# Temperature ceiling for physisorbed dielectric nucleation

## Statement

Reactant molecules are physisorbed on the inert basal plane of a two-dimensional channel, and a purge of duration $t$ follows. Each molecule desorbs with the first-order rate

$$r(T)=\nu\,e^{-E/k_BT},\tag{1}$$

where $\nu>0$ is the attempt frequency, $E>0$ the desorption energy per molecule, $T$ the absolute temperature and $k_B$ the Boltzmann constant. Let $S(T)$ be the fraction of the initial molecules still adsorbed at the end of the purge, and let $f$, with $0<f<1$, be the fraction that must remain. Define

$$\ell=\ln\frac1f,\qquad \Lambda=\ln\frac{\nu t}{\ell},\tag{2}$$

with natural logarithms throughout.

**(a)** If $\nu t>\ell$, then $S(T)\ge f$ if and only if

$$T\le T_c=\frac{E}{k_B\Lambda}=\frac{E}{k_B\ln\!\left[\dfrac{\nu t}{\ln(1/f)}\right]}.\tag{3}$$

**(b)** If $\nu t\le\ell$, then $S(T)>f$ at every finite $T>0$, and the retention condition sets no ceiling.

In case (a) the retained fraction can be written in terms of the ceiling itself:

$$S(T)=f^{\,\exp[\Lambda(1-T_c/T)]}.\tag{4}$$

## Premises

1. **Equivalent sites.** At the start of the purge the mean areal density of adsorbed molecules is $N_0>0$. All of them have the same $E$ and $\nu$, and neither quantity depends on coverage, time or temperature.
2. **No supply.** During the purge no molecule arrives from the gas, so a desorbed molecule does not return.
3. **No other channel.** On the inert plane the molecules do not react, dissociate or become trapped at defects during the purge. Desorption is their sole loss.
4. **Constant temperature.** $T$ is uniform over the surface and constant during the purge. Consequence 5 below replaces this premise.
5. **Retention condition.** Nucleation of the dielectric by this route requires a mean areal density of at least $N_{\rm req}$ at the end of the purge, with $0<N_{\rm req}<N_0$. The required fraction is therefore $f=N_{\rm req}/N_0$.

Under premise 5, $T\le T_c$ is a necessary condition for nucleation in case (a). It becomes sufficient if every surface that meets the density requirement is also assumed to nucleate.

## Proof

**Step 1: the survival law.** Let $N(\tau)$ be the mean areal density at time $\tau$ after the start of the purge, $0\le\tau\le t$. In a short interval $d\tau$ each adsorbed molecule desorbs with probability $r\,d\tau$. By premises 2 and 3 nothing else changes the density, so

$$\frac{dN}{d\tau}=-r(T)\,N,\qquad N(0)=N_0.\tag{5}$$

By premises 1 and 4, $r$ is constant in time. Multiplication of equation (5) by $e^{r\tau}$ gives

$$\frac{d}{d\tau}\left(N e^{r\tau}\right)=e^{r\tau}\left(\frac{dN}{d\tau}+rN\right)=0 .$$

The product $Ne^{r\tau}$ thus keeps its initial value $N_0$, and $N(t)=N_0e^{-rt}$. Division by $N_0$ and insertion of equation (1) yield

$$S(T)=\exp\!\left[-\nu t\,e^{-E/k_BT}\right].\tag{6}$$

**Step 2: from the fraction to the Boltzmann factor.** The logarithm is strictly increasing, so $S\ge f$ is equivalent to $\ln S\ge\ln f$. With equation (6) and $\ln f=-\ell$ this reads

$$-\nu t\,e^{-E/k_BT}\ge-\ell .$$

Multiplication by $-1$ reverses the inequality, and division by $\nu t>0$ preserves it:

$$S(T)\ge f\quad\Longleftrightarrow\quad e^{-E/k_BT}\le\frac{\ell}{\nu t}.\tag{7}$$

**Step 3: solution for the temperature, case (a).** Both sides of the inequality in (7) are positive. Taking logarithms and multiplying by $-1$ gives the equivalent condition

$$\frac{E}{k_BT}\ge\ln\frac{\nu t}{\ell}=\Lambda .$$

Since $\nu t>\ell$, the number $\Lambda$ is positive. Multiplication by the positive quantity $T/\Lambda$ therefore preserves the inequality and gives $T\le E/(k_B\Lambda)$. Every step was an equivalence, which proves (3) in both directions. Equality holds throughout at $T=T_c$, so $S(T_c)=f$.

**Step 4: case (b).** For finite $T>0$ the Boltzmann factor is smaller than 1. Hence $\nu t\,e^{-E/k_BT}<\nu t\le\ell$, and equation (6) gives $S(T)>e^{-\ell}=f$.

The two cases have a common origin. As $T$ rises from zero towards infinity, $S$ falls continuously from 1 towards $e^{-\nu t}$ without reaching either limit. The level $f$ is crossed exactly when $f>e^{-\nu t}$, which is the condition $\nu t>\ell$.

**Step 5: the form (4).** The definitions (2) and (3) give $\nu t=\ell e^{\Lambda}$ and $E/k_B=\Lambda T_c$. Therefore

$$\nu t\,e^{-E/k_BT}=\ell\,e^{\Lambda}e^{-\Lambda T_c/T}=\ell\,e^{\Lambda(1-T_c/T)} .$$

Insertion into equation (6), together with $e^{-\ell}=f$, gives equation (4). $\blacksquare$

## Consequences

Case (a) is assumed in each of the following results.

**1. Required desorption energy and longest purge.** At a prescribed temperature $T$, the condition $T\le E/(k_B\Lambda)$ is equivalent to

$$E\ge E_{\min}(T)=k_BT\,\Lambda,\tag{8}$$

because $k_B\Lambda>0$. Solving the inequality in (7) for $t$ instead gives

$$t\le t_{\max}(T)=\frac{\ell}{\nu}\,e^{E/k_BT}.\tag{9}$$

Equation (8) states how strongly a molecule must be bound for a fixed purge. Equation (9) states how short the purge must be for a fixed binding.

**2. Change of attempt frequency or purge duration.** Replace $\nu$ by $b\nu$ with $b>0$ and $b\nu t>\ell$. Then $\Lambda$ becomes $\Lambda+\ln b$, and the new ceiling $T_c'$ obeys

$$\frac1{T_c'}=\frac{k_B(\Lambda+\ln b)}{E}=\frac1{T_c}+\frac{k_B}{E}\ln b .\tag{10}$$

The same relation holds when $t$ is replaced by $bt$, since $\nu$ and $t$ enter through their product. A longer purge or a higher attempt frequency lowers the ceiling. 

**3. Logarithmic sensitivities.** From $\ln T_c=\ln E-\ln k_B-\ln\Lambda$ and $\Lambda=\ln\nu+\ln t-\ln\ell$ it follows that

$$\frac{\partial\ln T_c}{\partial\ln E}=1,\qquad
\frac{\partial\ln T_c}{\partial\ln\nu}=\frac{\partial\ln T_c}{\partial\ln t}=-\frac1\Lambda .$$

For the required fraction, $\ell=-\ln f$ gives $\partial\ell/\partial\ln f=-1$ and hence $\partial\Lambda/\partial\ln f=1/\ell$. Thus

$$\frac{\partial\ln T_c}{\partial\ln f}=-\frac1{\ell\Lambda}.\tag{11}$$

The negative sign means that a stricter retention requirement lowers the ceiling.

**4. Slope at the ceiling.** Differentiation of equation (6) gives

$$\frac{dS}{dT}=-S\,\nu t\,e^{-E/k_BT}\,\frac{E}{k_BT^2}.$$

At $T=T_c$ the factors are $S=f$, $\nu t\,e^{-E/k_BT_c}=\ell$ and $E/(k_BT_c)=\Lambda$. Therefore

$$\left.\frac{dS}{dT}\right|_{T_c}=-\frac{f\,\ell\,\Lambda}{T_c}.\tag{12}$$

At fixed $f$ and $T_c$, a larger $\Lambda$ makes the loss of molecules steeper in temperature.

**5. Temperature that varies during the purge.** Replace premise 4 by a continuous temperature $T(\tau)>0$. Separation of variables in equation (5) gives

$$S=\exp\!\left[-\int_0^t r\big(T(\tau)\big)\,d\tau\right].$$

The rate (1) increases strictly with temperature, and $r(T_c)=\ell/t$. If $T(\tau)\le T_c$ throughout, the integral is at most $\ell$, so $S\ge f$. If $T(\tau)>T_c$ throughout, the integral exceeds $\ell$, so $S<f$. For a temperature that crosses $T_c$, the value of the integral decides.

**6. Several desorption energies.** Replace the single energy of premise 1 by classes $i$ with initial fractions $w_i$, $\sum_iw_i=1$, and energies $E_i$ between $E_{\rm lo}$ and $E_{\rm hi}$. All classes share the same $\nu$, and molecules do not move between classes. The total retained fraction is

$$S=\sum_iw_i\exp\!\left[-\nu t\,e^{-E_i/k_BT}\right].$$

Each term's exponential increases with $E_i$, so this weighted mean lies between the values of (6) for $E_{\rm lo}$ and $E_{\rm hi}$. Consequently $T\le E_{\rm lo}/(k_B\Lambda)$ is sufficient for $S\ge f$, and $T\le E_{\rm hi}/(k_B\Lambda)$ is necessary for it.

## Illustration: ozone on MoSe₂

Consider a model of ozone on the basal plane of 2H MoSe₂ that obeys premises 1 to 5. The assumed desorption energy is $E=$ 0.3 eV, the assumed attempt frequency is $\nu=$ 10¹³ s$^{-1}$, and the purge lasts $t=$ 0.1 s.

**Required fraction.** The hexagonal surface cell has edges of length $a$ at an angle of two thirds of $\pi$, hence the area $A=\sqrt3\,a^2/2$. The compiled lattice constant is $a=$ 3.289 Å at 300 K (arXiv:1605.07067); the model keeps it fixed at all temperatures. This gives $A=$ 9.37 Å$^2$.

Assume an initial coverage of $\theta=$ 0.1 molecules per surface cell and a required density of $N_{\rm req}=$ 5 × 10¹³ cm$^{-2}$. Then

- $N_0=\theta/A=$ 1.07 × 10¹⁴ cm$^{-2}$,
- $f=N_{\rm req}/N_0=$ 0.468,
- $\ell=\ln(1/f)=$ 0.758.

**Ceiling.** The product $\nu t=$ 1.00 × 10¹² exceeds $\ell$, so case (a) applies. Equation (2) gives $\Lambda=$ 27.9, and equation (3) gives

$T_c=$ **125 K**.

Equation (12) gives a slope of −0.0795 K$^{-1}$ at this temperature. Equation (4) gives the retained fraction at the ceiling and at 5 K on either side:

| Temperature (K) | Retained fraction $S$ |
|---:|---:|
| 120 | 0.789 |
| 125 | 0.468 |
| 130 | 0.108 |

**Dependence on the assumed attempt frequency.** By equation (10), a value of $\nu$ larger by a factor of 10 lowers the ceiling to 115 K. A value smaller by the same factor raises it to 136 K.

The drop in the retained fraction shifts to lower temperature as $\nu$ increases. The curves show $S(T)$ from equation (6) for the assumed $\nu$ and for values larger and smaller by a factor of 10, with $E=$ 0.3 eV and $t=$ 0.1 s held fixed. Each curve crosses the horizontal line at the required fraction $f=$ 0.468 at its own ceiling temperature.

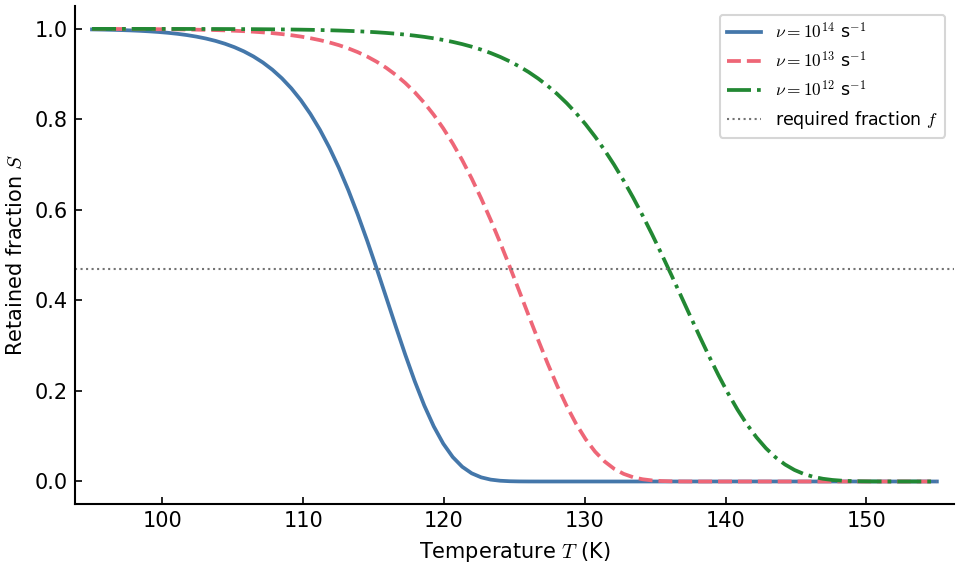

**Purge at 300 K.** This temperature lies above the ceiling, so the model does not retain the required density. Equation (9) gives a longest permissible purge of 8.31 ns, which is shorter than the stated purge. To keep the original purge duration at this temperature, equation (8) requires a desorption energy of at least 0.721 eV, with $\nu$ and $f$ unchanged.